## Frequency and quality factor of an immersed beam

A gas moving with a vibrating cantilever adds inertia and removes energy. Both effects enter through one complex function of frequency, the hydrodynamic function.

### Premises and conventions

- The beam is uniform, with length $L$, width $b$, thickness $h$ and density $\rho_c$. It is slender, $L\gg b\gg h$, and bends as an Euler–Bernoulli beam with Young's modulus $E$ along its axis. It has mass per length $\mu=\rho_c bh$ and second moment of area $I=bh^3/12$. Internal losses are omitted.
- The fluid has density $\rho$ and viscosity $\eta$. It is an unbounded, incompressible Newtonian continuum with no slip at the beam. Amplitudes are small enough to linearise the flow.
- The flow around each cross-section is two-dimensional, as if that section belonged to a long rigid body moving with the local velocity.
- Time dependence is $e^{-i\omega t}$ with $\omega>0$; physical quantities are real parts. A deflection amplitude $W$ thus has velocity amplitude $-i\omega W$.

By linearity and the local-flow premise, the fluid force per length is proportional to the local deflection. The hydrodynamic function $\Gamma=\Gamma_r+i\Gamma_i$ is defined by

$$F(x)=\frac{\pi}{4}\rho b^2\omega^2\,\Gamma(\omega)\,W(x). \tag{1}$$

A drag force $-c\,(-i\omega W)=i\omega cW$ has the form of the imaginary part of (1). Hence the damping coefficient per length is

$$c=\frac{\pi}{4}\rho b^2\omega\,\Gamma_i , \tag{2}$$

and $\Gamma_i>0$ means dissipation. The real part of (1) acts as an added mass per length $\pi\rho b^2\Gamma_r/4$.

### The mode in vacuum

With $F=0$ and no drive, the beam equation is $EI\,W''''=\mu\omega^2W$. A mode $\varphi$ therefore satisfies $\varphi''''=k^4\varphi$, and its vacuum frequency $\omega_v$ satisfies

$$EI\,k^4=\mu\omega_v^2 . \tag{3}$$

At the clamp $\varphi=\varphi'=0$, which leaves

$$\varphi=A_1(\cosh kx-\cos kx)+A_2(\sinh kx-\sin kx).$$

At the free end $\varphi''=\varphi'''=0$. With $C=kL$ these conditions read

$$A_1(\cosh C+\cos C)+A_2(\sinh C+\sin C)=0,$$
$$A_1(\sinh C-\sin C)+A_2(\cosh C+\cos C)=0.$$

Their determinant is $2+2\cos C\cosh C$, so a nonzero solution requires

$$1+\cos C\cosh C=0. \tag{4}$$

There is no root for $0<C\le\pi/2$, where the cosine is nonnegative. Between $\pi/2$ and $\pi$ the product $\cos C\cosh C$ decreases from 0 to $-\cosh\pi<-1$, so the lowest root $C_1$ lies there. Equation (3) gives

$$\omega_v=\frac{C_1^2}{L^2}\sqrt{\frac{Eh^2}{12\rho_c}} . \tag{5}$$

### The mode in the fluid

Let a drive with force per length $g\varphi(x)$ act on the immersed beam. Its equation is

$$EI\,W''''-\mu\omega^2W=\frac{\pi}{4}\rho b^2\omega^2\Gamma W+g\varphi .$$

Because $\Gamma$ does not depend on $x$, the function $W=A\varphi$ satisfies both this equation and the end conditions. Using (3) and dividing by $\mu\varphi$ gives

$$A=\frac{g/\mu}{\omega_v^2-\omega^2[1+\tau\Gamma(\omega)]},\qquad \tau=\frac{\pi\rho b^2}{4\mu}=\frac{\pi\rho b}{4\rho_c h}. \tag{6}$$

Define $\omega_f$ as the frequency at which the real part of the denominator vanishes. The deflection then lags the drive by a quarter period. This condition is

$$\boxed{\frac{\omega_f}{\omega_v}=\left[1+\frac{\pi\rho b}{4\rho_c h}\Gamma_r(\omega_f)\right]^{-1/2}} \tag{7}$$

It is an implicit equation, since $\Gamma_r$ is evaluated at $\omega_f$.

### Energy and quality factor

Define $Q$ as $2\pi$ times the elastic energy at maximum deflection, divided by the energy lost per cycle, both at $\omega_f$. Choose $A$ real and normalise the mode by $\int_0^L\varphi^2dx=L$. Two integrations by parts, whose boundary terms vanish by the end conditions, give

$$\int_0^L\varphi''^2dx=\int_0^L\varphi\,\varphi''''dx=k^4L .$$

The maximum elastic energy is therefore $\tfrac12EIk^4A^2L=\tfrac12\mu\omega_v^2A^2L$. The energy lost per cycle is

$$L\int_0^{2\pi/\omega_f}c\,\omega_f^2A^2\sin^2(\omega_ft)\,dt=\pi c\,\omega_fA^2L .$$

Hence $Q=\mu\omega_v^2/(c\,\omega_f)$. From (2), $c\,\omega_f=\mu\tau\omega_f^2\Gamma_i$; from (7), $\omega_v^2=\omega_f^2(1+\tau\Gamma_r)$. Substitution yields

$$\boxed{Q=\frac{1+\tau\Gamma_r}{\tau\Gamma_i}=\frac{\dfrac{4\rho_c h}{\pi\rho b}+\Gamma_r(\omega_f)}{\Gamma_i(\omega_f)}} \tag{8}$$

Weak damping, $Q\gg1$, connects this ratio to the resonance width. Hold $\Gamma$ at its value at $\omega_f$ across the narrow peak and set $u=\omega^2/\omega_f^2$. By (6), $|A|^2$ is inversely proportional to

$$G(u)=(1-u)^2+\frac{u^2}{Q^2}.$$

The minimum of this quadratic is $1/(Q^2+1)$, at $u=Q^2/(Q^2+1)$. It doubles at $u_\pm=Q(Q\pm1)/(Q^2+1)$. The full width at half maximum of $|A|^2$ is therefore

$$\Delta\omega=\omega_f\sqrt{\frac{Q}{Q^2+1}}\left(\sqrt{Q+1}-\sqrt{Q-1}\right)\longrightarrow\frac{\omega_f}{Q}\quad(Q\gg1). \tag{9}$$

### A hydrodynamic function from the flow

For a closed model, replace the fluid load on the flat cross-section by that on a circular cylinder of diameter $b$. The beam keeps its own mass and stiffness. Let the cylinder have radius $a=b/2$ and velocity amplitude $U$ along $\theta=0$. The linearised flow obeys

$$-i\omega\rho\,\mathbf u=-\nabla p+\eta\nabla^2\mathbf u,\qquad \nabla\cdot\mathbf u=0 .$$

Write $u_r=r^{-1}\partial_\theta\psi$, $u_\theta=-\partial_r\psi$ and $\psi=f(r)\sin\theta$. Taking the curl removes the pressure:

$$\nabla^2(\nabla^2-\lambda^2)\psi=0,\qquad \lambda^2=-\frac{i\omega\rho}{\eta},\quad \operatorname{Re}\lambda>0 .$$

The solution whose velocity decays at infinity is $f=A_3/r+B K_1(\lambda r)$, where $K_n$ are modified Bessel functions. No slip requires $f(a)=Ua$ and $f'(a)=U$. Put $s=\lambda a$. Adding the first condition to $a$ times the second, and using $K_1'(s)=-K_0(s)-K_1(s)/s$, gives

$$B=-\frac{2Ua}{sK_0(s)},\qquad A_3=a\,[Ua-BK_1(s)] .$$

The Bessel part satisfies the flow equation without pressure. The remaining part is $\nabla\phi$ with $\phi=-A_3\cos\theta/r$, so $p=i\omega\rho\phi=-i\omega\rho A_3\cos\theta/r$.

At the surface $\partial_ru_r=0$, and the shear stress is $-\eta f''(a)\sin\theta$. The radial equation

$$f''+\frac{f'}{r}-\frac{f}{r^2}=\lambda^2BK_1(\lambda r)$$

gives $f''(a)=\lambda^2BK_1(s)$, because the no-slip values cancel in the other two terms. Integrating the pressure and shear forces along the motion, with $\eta\lambda^2=-i\omega\rho$, yields

$$F=i\pi\omega\rho A_3+\pi a\eta f''(a)=i\pi\omega\rho a\,[Ua-2BK_1(s)] .$$

Insert $B$ and $U=-i\omega W$, then compare with (1):

$$\Gamma=1+\frac{4K_1(s)}{sK_0(s)},\qquad s=(1-i)\sqrt{\frac{\mathrm{Re}_\omega}{2}},\qquad \mathrm{Re}_\omega=\frac{\rho\omega b^2}{4\eta}. \tag{10}$$

The damping part $\Gamma_i$ exceeds the added-mass part $\Gamma_r$ at small $\mathrm{Re}_\omega$ and falls below it at large $\mathrm{Re}_\omega$. The curves show both parts of (10), which depend on $\mathrm{Re}_\omega$ alone. Towards the right $\Gamma_r$ levels off near 1, while $\Gamma_i$ keeps falling.

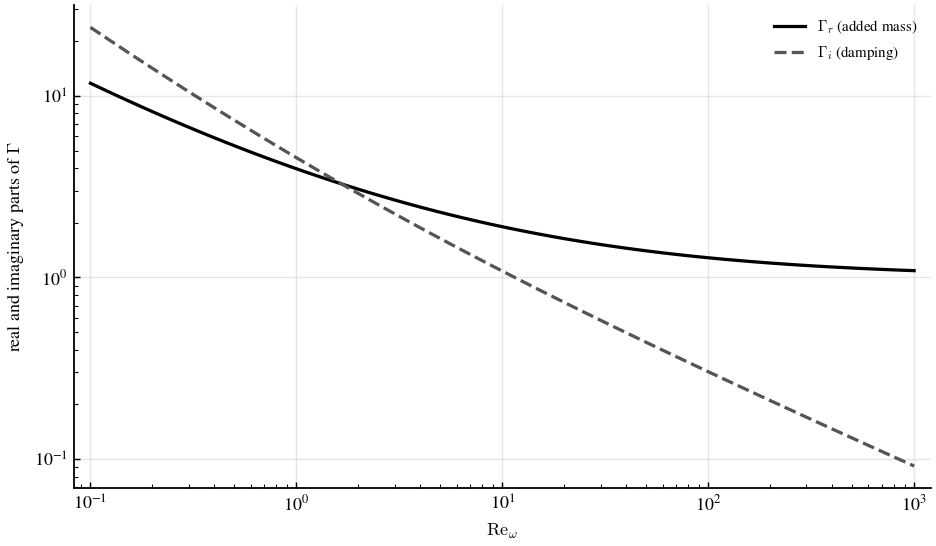

### Illustration: a silicon force-microscope cantilever in air

Take $L=400$ µm, $b=40$ µm and $h=2$ µm, with the beam axis along [100] and its faces normal to the other cubic axes. The model assumes a beam density of 2300 kg/m³, an air density of 1.2 kg/m³ and an air viscosity of 1.8 × 10⁻⁵ Pa s.

The compiled elastic constants of silicon are $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018, temperature not stated). For axial strain $\epsilon$ and equal transverse strains $\epsilon_t$, zero transverse stress means $C_{12}\epsilon+(C_{11}+C_{12})\epsilon_t=0$. The axial stress is $C_{11}\epsilon+2C_{12}\epsilon_t$, so

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=130\ \text{GPa}.$$

Equation (4) has lowest root $C_1=1.8751$, and (5) gives $\omega_v/2\pi=15.18$ kHz. The mass-loading parameter is $\tau=0.00820$.

Solving (7) together with (10) gives the following model values.

| Quantity | Value |
|---|---|
| $\omega_f/\omega_v$ | 0.9886 |
| $\omega_f/2\pi$ | 15.01 kHz |
| $\mathrm{Re}_\omega$ at $\omega_f$ | 2.51 |
| $\Gamma_r(\omega_f)$ | 2.83 |
| $\Gamma_i(\omega_f)$ | 2.50 |
| $Q$ from (8) | 49.8 |

The air lowers the frequency by 1.14 percent. As a check on the narrow-peak step, the half-maximum width of $|A|^2$ computed from (6), with $\Gamma$ varying linearly in $\omega$ through its values from (10) at $(1\pm1/100)\,\omega_f$, gives $\omega_f/\Delta\omega=49.6$.